Appendix: Levelling rate of a tall ripple on a reflowed glass film

1. Model and conventions

Borophosphosilicate glass at 900 °C lies above an array of polysilicon lines. A rigid dielectric fills the gaps between the lines and covers them, so that the glass rests on a flat base, z = 0. The glass is modelled as an incompressible Newtonian liquid of uniform viscosity η and surface tension γ, with no slip at the base and no shear stress at the free surface. Inertia, gravity and loss of material are left out. The flow is two-dimensional, and pressure is measured from that of the gas above.

The surface z = H(x,t) starts as a ripple with the pitch Λ of the lines:

H(x,0) = h(1 + a cos kx), k = 2π/Λ, 0 < a < 1.

The mean thickness is h = 500 nm, the pitch is Λ = 20 μm, and the step from trough to crest is 2ah = 500 nm. The step is as high as the film is thick, so a = 1/2. The assumed parameters are γ = 0.3 N/m and η = 10⁷ Pa s. The quantity sought is the speed at which the trough rises when reflow begins.

2. Wrong attempt

The following three lines lead to a wrong answer.

(W1) A small ripple of wavenumber k decays at the rate

Γ(k) = (γk/2η) [sinh(kh) cosh(kh) − kh] / [cosh²(kh) + k²h²],

which tends to Γ₀ = γh³k⁴/(3η) for kh → 0.

(W2) The surface is a single cosine, so its amplitude A obeys dA/dt = −Γ₀A, also at A = ah = h/2.

(W3) The trough lies at h − A and therefore rises at Γ₀ah. With Γ₀ = 1.22 × 10⁻⁵ s⁻¹ this gives 11.0 nm per hour. (Wrong.)

3. The symptom: the energy does not balance

For small slopes the surface energy per unit length of line, over one pitch, is a constant plus (γ/2)∫(∂H/∂x)² dx. Integration by parts gives the power it releases:

P = γ ∫ (∂²H/∂x²)(∂H/∂t) dx.

The motion claimed in W2 has ∂H/∂t = −Γ₀ah cos kx at the start, hence

P = γk²Γ₀a²h²Λ/2.

Volume conservation, ∂H/∂t = −∂Q/∂x, fixes the flux Q that this motion needs. By mirror symmetry Q vanishes at the crest, so Q = (Γ₀ah/k) sin kx. In a thin film the velocity along x is proportional to Hz − z²/2, which satisfies no slip at the base and zero shear at the surface. Its viscous dissipation per unit area is 3ηQ²/H³. Over one pitch the dissipation is therefore

D = (3ηΓ₀²a²/(k²h)) ∫ sin²kx / (1 + a cos kx)³ dx
  = (3ηΓ₀²a²/(k²h)) (Λ/2) (1 − a²)^(−3/2).

Inserting Γ₀ = γh³k⁴/(3η) yields

D/P = (1 − a²)^(−3/2).

At a = 1/2 this ratio is 1.54. The claimed motion dissipates more power than the surface releases, although the model contains no other source of energy.

4. The faulty line

W2 is at fault. The rate in W1 comes from equations linearised about a flat film, in which the local thickness H is replaced by h. That step requires a ≪ 1. A surface in the form of a single cosine does not meet this condition by its shape alone. In the thin-film flux the replacement turns H³ into h³, while at a = 1/2 the true H³ runs from h³/8 at the trough to 27h³/8 at the crest.

5. Mended derivation

(a) Small ripple, any kh

Let the surface be h + ζ cos kx with |ζ| ≪ h and k|ζ| ≪ 1. Write the vertical velocity as W(s) cos kx with s = kz, and let primes denote d/ds. Incompressibility gives the horizontal velocity −W′ sin kx. Stokes flow requires W⁗ − 2W″ + W = 0, and no slip requires W = W′ = 0 at s = 0. The solutions are

W = A₁(sinh s − s cosh s) + B₁ s sinh s.

At the surface, s = K = kh, zero shear stress means W″ + W = 0. This fixes the ratio of the coefficients:

A₁ : B₁ = (cosh K + K sinh K) : K cosh K.

The horizontal momentum balance gives the pressure ηk(W‴ − W′) cos kx. The normal-stress condition then reads

ηk(W‴ − 3W′) = γk²ζ at s = K.

Since dζ/dt = W(K), the decay rate is

Γ = −W(K)/ζ = (γk/η) W/(3W′ − W‴) at s = K.

With the coefficients above, W = sinh K cosh K − K and 3W′ − W‴ = 2(cosh²K + K²), up to the same factor. This is the rate in W1. Its limits are γh³k⁴/(3η) for K → 0 and γk/(2η) for K → ∞.

(b) Tall ripple on a thin film

Now let a be any value between 0 and 1, with kh ≪ 1, so that the slopes are small. The pressure is uniform across the thickness, p = −γ ∂²H/∂x², and the horizontal velocity u obeys η ∂²u/∂z² = ∂p/∂x. With no slip at z = 0 and zero shear at z = H,

u = (γ/η)(∂³H/∂x³)(Hz − z²/2),
Q = (γ/3η) H³ ∂³H/∂x³.

Volume conservation gives

∂H/∂t = −(γ/3η) ∂/∂x [H³ ∂³H/∂x³].

The factor H³ stays inside the derivative. At a crest or trough ∂H/∂x = 0, so there

∂H/∂t = −(γ/3η) H³ ∂⁴H/∂x⁴.

For the initial cosine, ∂⁴H/∂x⁴ = ahk⁴ cos kx. The starting speeds are

crest, downward: Γ₀ah(1 + a)³
trough, upward: Γ₀ah(1 − a)³
closing of the step: 2Γ₀ah(1 + 3a²)

For a → 0 all three reduce to the linear law. The energy now balances: inserting the new ∂H/∂t into P and integrating by parts gives P = ∫ 3ηQ²/H³ dx, which is the dissipation.

The initial flux also contains a second harmonic,

(γ/3η) h⁴k³a (3a/2 + a³/4) sin 2kx,

so the surface does not remain a single cosine. The three speeds therefore belong to the start of reflow, and continuing them as one exponential would repeat the error.

6. Size of the error for the glass film

The model film has kh = 0.157. For a small ripple at this kh, the full rate Γ is 0.958 times Γ₀. The starting speeds, in nm per hour, are:

Crest, downward: linear 11.0; mended 37.0
Trough, upward: linear 11.0; mended 1.37
Closing of the step: linear 21.9; mended 38.4

The correct answer to the question posed is a trough speed of 1.37 nm per hour. The wrong attempt overestimates it by a factor of 8. It underestimates the crest speed by a factor of 3.38 and the closing speed of the step by a factor of 1.75. These factors depend on a alone; the speeds also depend on the assumed γ and η.

The starting speeds of crest and trough are plotted against the step 2ah, together with the linear law, for fixed h = 500 nm, Λ = 20 μm, γ = 0.3 N/m and η = 10⁷ Pa s. The three curves merge for low steps and separate as the step grows, up to the 500 nm of the glass film at the right edge. The crest speed rises ever more steeply above the linear law, while the trough speed passes through a low maximum and then falls.

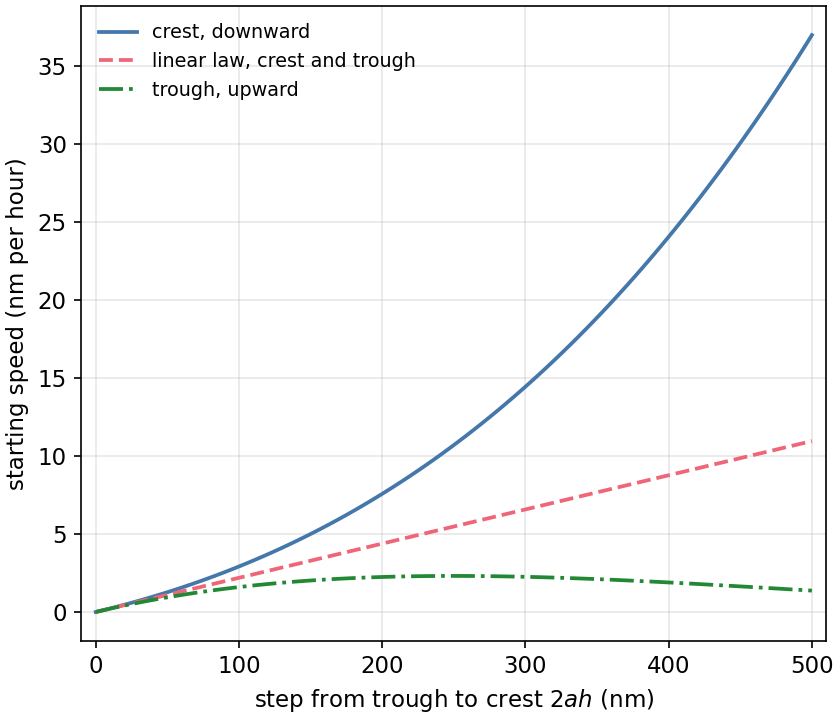

The same formula shows how low a step must be for the linear law. To overestimate the initial trough speed by at most a fraction ε, the ripple must satisfy (1 − a)^(−3) ≤ 1 + ε, or

2ah ≤ 2h[1 − (1 + ε)^(−1/3)].

For ε = 0.1 and the present thickness, the largest step is 31.3 nm.